# Landau branching and its scaling law

In the intermediate state of a type-I superconducting plate of thickness $d$, a perpendicular field crosses the plate through normal laminae. Coarse laminae save wall energy, and fine laminae save field energy at the faces. A pattern that is coarse inside and branches towards the faces does both. With $\delta$ a length that measures the wall energy, we show that its central period scales as $\delta^{1/3}d^{2/3}$ and its energy per area as $\delta^{2/3}d^{1/3}$. The first route builds a pattern; the second bounds the energy from below. Answer each question before reading on.

## The model

The plate fills $0<z<d$. The pattern is independent of $y$ and periodic in $x$, the field lies in the $xz$ plane, and $\langle\cdot\rangle$ denotes an average over $x$. Let $B_c$ be the thermodynamic critical field, $u=B_c^2/2\mu_0$ and $\mathbf b=\mathbf B/B_c$. The applied field is $hB_c$ with $0<h<1$, so flux conservation gives $\langle b_z\rangle=h$ in every plane. Sharp walls of energy $u\delta>0$ per unit area separate normal regions ($\chi=1$) from superconducting regions ($\chi=0$, $\mathbf b=0$).

Measured from the field-free superconducting state, the free-energy density in units of $u$ is

$$\chi\,(1+b_x^2+b_z^2)=\chi\,(b_z-1)^2+b_x^2+2b_z .$$

The last term averages to $2h$ for every pattern and is dropped. The first vanishes for $b_z=\chi$. We define the *slender-domain model* by imposing $b_z=\chi$, which makes the normal fraction equal to $h$, and by counting each wall's area as its projection on the $yz$ plane. With $n(z)$ walls per unit length along $x$, the energy per unit plate area is $uE$, where

$$E=\int_0^d\left[\delta\,n+\langle b_x^2\rangle\right]dz+E_{\rm out}. \tag{1}$$

Thus $E$ is a length. Its parts are the wall energy, the field-bending energy and the outer energy, which is the integral of $\langle|\mathbf b-h\hat{\mathbf z}|^2\rangle$ over both outer half-spaces. We abbreviate $m=h(1-h)^2$ and call a pattern of equal, equally spaced laminae *regular*.

## The reference: unbranched laminae

> **Predict.** A regular pattern of period $w$ meets a face. How does the outer energy depend on $w$?

At the face, $b_z-h$ is a cosine series with wavenumbers $k_j=2\pi j/w$ and amplitudes $c_j=2\sin(\pi jh)/\pi j$. Outside, the field is free of curl and divergence, so each mode decays over a distance $1/k_j$ and contributes $c_j^2/2k_j$. The two faces together give

$$E_{\rm out}=2gw,\qquad g=\frac1{\pi^3}\sum_{j=1}^\infty\frac{\sin^2(\pi jh)}{j^3}. \tag{2}$$

Straight laminae have $n=2/w$ and no bending, so $E=2\delta d/w+2gw$. The minimum lies at

$$w_{\rm u}=\sqrt{\delta d/g},\qquad E_{\rm u}=4\sqrt{g\,\delta d}. \tag{3}$$

## Route 1: build a tree and sum its generations

### One generation

Start at the midplane with period $w_0$ and build outwards, making the two halves mirror images. In a generation of length $l$, each normal lamina of width $hw$ splits into two daughters of width $hw/2$. They start side by side, centred at $\pm hw/4$ from the parent's centre, and run straight to $\pm w/4$. There they form a regular pattern of period $w/2$.

> **Predict.** Which energy favours a long generation, and which a short one?

Each daughter has slope $s=(1-h)w/4l$. Flux is conserved when the field runs parallel to the walls, $b_x=\pm s$. The daughters fill a fraction $h$, so bending costs $hs^2l$, which falls with $l$. The four walls per period cost an amount that grows with $l$:

$$e(w,l)=\frac{4\delta l}{w}+\frac{m\,w^2}{16\,l}. \tag{4}$$

At fixed $w$ the sum is least when the terms are equal, which gives

$$l=\frac18\sqrt{\frac m\delta}\;w^{3/2}. \tag{5}$$

### The series

> **Predict.** Each generation halves the period. Can infinitely many fit into a finite plate at finite cost?

They can. With $q=2^{-1/2}$, generation $i=0,1,2,\dots$ has period $w_i=q^{2i}w_0$. We adopt the length ratio that (5) implies, $l_i=q^{3i}l_0$, and leave $w_0$ free. The lengths must add up to $d/2$, so

$$l_0=\tfrac12(1-q^3)\,d .$$

Both terms of (4) shrink by the factor $q$ per generation. The period tends to zero at the faces, so $E_{\rm out}=0$ by (2). Summing both halves gives

$$E=\frac{2}{1-q}\left[\frac{4\delta l_0}{w_0}+\frac{m\,w_0^2}{16\,l_0}\right].$$

> **Predict.** At the best $w_0$, are the two terms still equal?

No. The thickness now fixes $l_0$, and the terms vary as $w_0^{-1}$ and $w_0^2$. The derivative vanishes when the wall term is twice the bending term, that is, at $w_0^3=32\delta l_0^2/m$. The power $3/2$ of (5) survives with a new coefficient, and

$$w_0=C_w\left(\frac{\delta d^2}{m}\right)^{1/3},\qquad E_+=C_+\,(m\,\delta^2d)^{1/3}. \tag{6}$$

Here $C_w=2(1-q^3)^{2/3}\approx$ 1.50 and $C_+=3(1-q^3)^{1/3}/(1-q)\approx$ 8.86. The least energy of the model cannot exceed $E_+$.

### Stopping the tree

The slopes are $s_i=\sqrt{2\delta/hw_i}$, so an endless tree contains arbitrarily steep walls. Stop instead after $N$ generations and continue with straight laminae through the remaining total thickness $q^{3N}d$. The generations cost $(1-q^N)E_+$, the straight parts cost $2\delta d\,q^N/w_0$, and the faces cost $2gw_N$. Hence

$$E_N=E_+-Aq^N+2gw_0q^{2N},\qquad A=E_+-\frac{2\delta d}{w_0}.$$

> **Predict.** How does the best face period $w_N$ depend on $d$?

By (6), $A$ is a positive multiple of $(m\delta^2d)^{1/3}$. Treating $N$ as continuous, we find the minimum at $q^N=A/4gw_0$, which is below one for large $d/\delta$. The face period is then $A^2/16g^2w_0$, and the saving relative to $E_+$ is $A^2/8gw_0$. Since $A^2/w_0\propto m\delta$, neither depends on $d$, and neither does the steepest slope. A thicker plate adds generations at its centre, and (6) remains the leading term.

## Route 2: bound the energy without choosing a pattern

### An effective period

For an arbitrary pattern, define $\psi(x,z)$ by

$$\partial_x\psi=\chi-h,\qquad\langle\psi\rangle=0 .$$

This function measures the accumulated excess of flux along $x$. It is a sawtooth with slope $1-h$ in normal segments and $-h$ in superconducting ones. Let $r(z)=\langle\psi^2\rangle^{1/2}$, and define the effective period $W(z)$ by

$$r=\frac{h(1-h)}{\sqrt{12}}\,W .$$

For a regular pattern, $W$ equals the period. We first require uniform flux at both faces, $W(0)=W(d)=0$.

> **Predict.** Can $W$ be small in a plane that contains few walls?

A straight segment of length $\lambda$ and slope $p$ contributes at least $p^2\lambda^3/12$ to $\int\psi^2dx$, with equality when it is centred on zero. There are $n/2$ segments of each kind per unit length, with mean lengths $2h/n$ and $2(1-h)/n$. The mean of $\lambda^3$ is at least the cube of the mean, so

$$r^2\ge\frac n{24}\left[(1-h)^2\left(\frac{2h}{n}\right)^3+h^2\left(\frac{2(1-h)}{n}\right)^3\right]=\frac{h^2(1-h)^2}{3n^2}.$$

Therefore $n\ge2/W$: a small effective period requires many walls.

### The cost of changing the period

> **Predict.** Can $W$ change with $z$ while the field stays vertical?

It cannot. The condition $\nabla\cdot\mathbf b=0$ reads $\partial_x(b_x+\partial_z\psi)=0$, so $\partial_z\psi$ equals $-b_x$ plus a function of $z$. That function drops out of $\langle\psi\,\partial_z\psi\rangle$ because $\langle\psi\rangle=0$. Since $b_x=\chi b_x$, the Cauchy–Schwarz inequality gives, with a prime for $d/dz$,

$$(rr')^2=\langle\chi\psi\,b_x\rangle^2\le\langle\chi\psi^2\rangle\langle b_x^2\rangle .$$

Periodicity gives $\langle(\chi-h)\psi^2\rangle=\langle\partial_x\psi^3\rangle/3=0$, so $\langle\chi\psi^2\rangle=hr^2$. Thus $\langle b_x^2\rangle\ge r'^2/h=mW'^2/12$. Inserting both inequalities into (1) yields

$$E\ge\int_0^d\left[\frac{2\delta}{W}+\frac m{12}W'^2\right]dz. \tag{7}$$

### Minimising over profiles

Let $M$ be the largest value of $W$. Split the constant $2\delta/M$ off the integrand. The remainder is a sum of two non-negative terms, and so is at least twice their geometric mean:

$$2\delta\left(\frac1W-\frac1M\right)+\frac m{12}W'^2\ge2\sqrt{\frac{m\delta}{6}}\;|W'|\sqrt{\frac1W-\frac1M}. \tag{8}$$

> **Predict.** What does the factor $|W'|$ do to the integral over $z$?

It converts it into an integral over $W$, which must climb from zero to $M$ and return. Each passage contains $\int_0^M\sqrt{1/W-1/M}\,dW=\tfrac\pi2\sqrt M$. Hence

$$E\ge\frac{2\delta d}{M}+2\pi\sqrt{\frac{m\delta M}{6}}. \tag{9}$$

The right side is least at $M=W_c$, where it equals $E_-$:

$$W_c=\left(\frac{24}{\pi^2}\,\frac{\delta d^2}{m}\right)^{1/3},\qquad E_-=(9\pi^2\,m\,\delta^2d)^{1/3}. \tag{10}$$

These have the same dependence on $\delta$, $d$ and $h$ as (6), with coefficients 1.34 and 4.46.

Equality in (8) requires $W'^2=(24\delta/m)(1/W-1/M)$. For $M=W_c$ this profile reaches its peak at $z=d/2$, so $W_c$ is its central period. Near a face, where $W\ll M$, integration gives $z=\sqrt{m/54\delta}\;W^{3/2}$, which recovers the power in (5).

> **Predict.** Could a pattern with a very different largest period have an equally low energy?

With $M=tW_c$, inequality (9) becomes $E\ge E_-(2\sqrt t+1/t)/3$. The right side diverges for both small and large $t$. A pattern with uniform face flux and $E\le E_+$ must have $t$ between 0.20 and 8.5, whatever the thickness. The scaling of the period is therefore forced.

### Faces with a finite period

Now let both faces carry a regular pattern of period $w_{\rm f}$. The integrals over $W$ start at $w_{\rm f}$. Because $\sqrt{1/W-1/M}\le W^{-1/2}$, this lowers (9) by at most $8\sqrt{m\delta w_{\rm f}/6}$, while (2) adds $2gw_{\rm f}$. Completing the square in $\sqrt{w_{\rm f}}$ gives

$$E\ge E_--\frac{4m\delta}{3g}. \tag{11}$$

The shift is independent of $d$, so the leading term is unchanged.

## When branching wins

> **Predict.** How does $E_+/E_{\rm u}$ vary with thickness?

By (3) and (6) it falls as $(\delta/d)^{1/6}$. A sufficient condition for branching to beat straight laminae is $E_+<E_{\rm u}$, or

$$\frac d\delta>\frac{C_+^6\,m^2}{4^6\,g^3}.$$

For $h=1/2$, where $g=7\zeta(3)/8\pi^3\approx$ 0.0339, the right side is 4.7 × 10⁴.

Take a model type-I plate with $h=1/2$, thickness 5 mm and an assumed wall parameter $\delta$ of 50 nm. The condition then holds above a thickness of 2.4 mm, and the model gives these values:

| Pattern or bound | Central period (µm) | $E$ (µm) |
|---|---|---|
| Straight laminae | 85.8 | 11.6 |
| Endless tree | 322 | 10.3 |
| Best stopped tree | 322 | 9.42 |
| Bound (10) | 290 | 5.18 |

The best stopped tree has 5 generations in each half, a face period of 10.1 µm and a steepest slope of 0.10. It has the lowest energy of the three patterns.

How does this ranking change with thickness? The plot shows the three energies and the bound (11), each divided by $(m\delta^2d)^{1/3}$, for $h=1/2$ and $\delta$ = 50 nm: straight laminae are best in a thin plate, but their curve rises as $d^{1/6}$, crossing the stopped tree first and the endless tree at 2.4 mm. In a thick plate the stopped tree approaches $C_+\approx$ 8.86 and the bound approaches 4.46, so the least energy is held between two curves that level off.

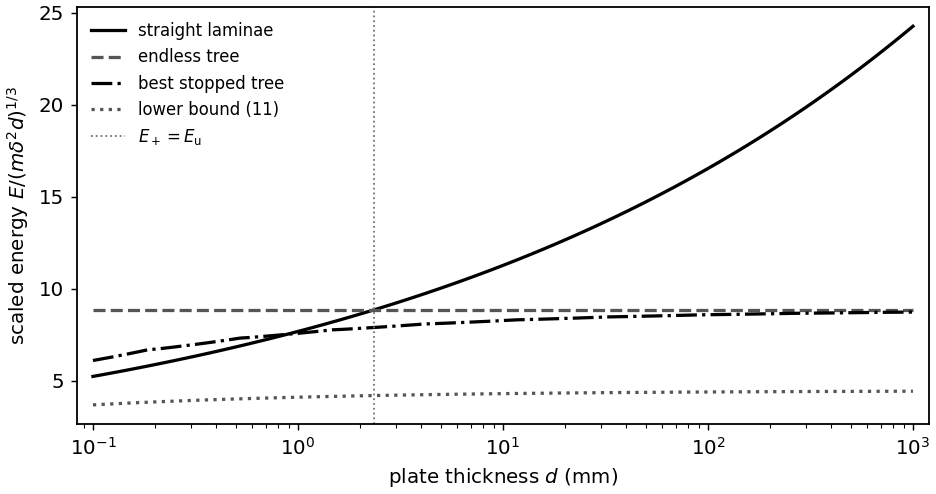

## What each route assumes

**Both routes** use the functional (1): sharp walls with constant positive $\delta$, no variation along $y$, $b_z=\chi$, and projected wall areas. A wall of slope $s$ has $\sqrt{1+s^2}$ times its projected area, so the last premise stands for $s\ll1$. In the tree this means $w_i\gg2\delta/h$. The exponents refer to large $d/\delta$ at fixed $h$.

**Route 1** assumes a geometry: mirror symmetry, regular spacing, splitting in two, straight daughters and lengths in geometric progression. It supplies a flux-conserving pattern and hence an upper bound. It proves that branching beats straight laminae in a thick plate, but leaves open whether another pattern has a smaller energy exponent.

**Route 2** assumes no splitting rule, symmetry or self-similarity. It uses flux conservation, the vanishing of the field in superconducting regions, and faces that carry either uniform flux or a regular pattern. It supplies a lower bound, but no pattern that attains it.

Within that class of face patterns, the least energy lies between the bound (11) and $E_+$. The ratio $E_+/E_-$ is 1.98 for all $h$, $\delta$ and $d$, so the two routes together fix the law $E\sim\delta^{2/3}d^{1/3}$.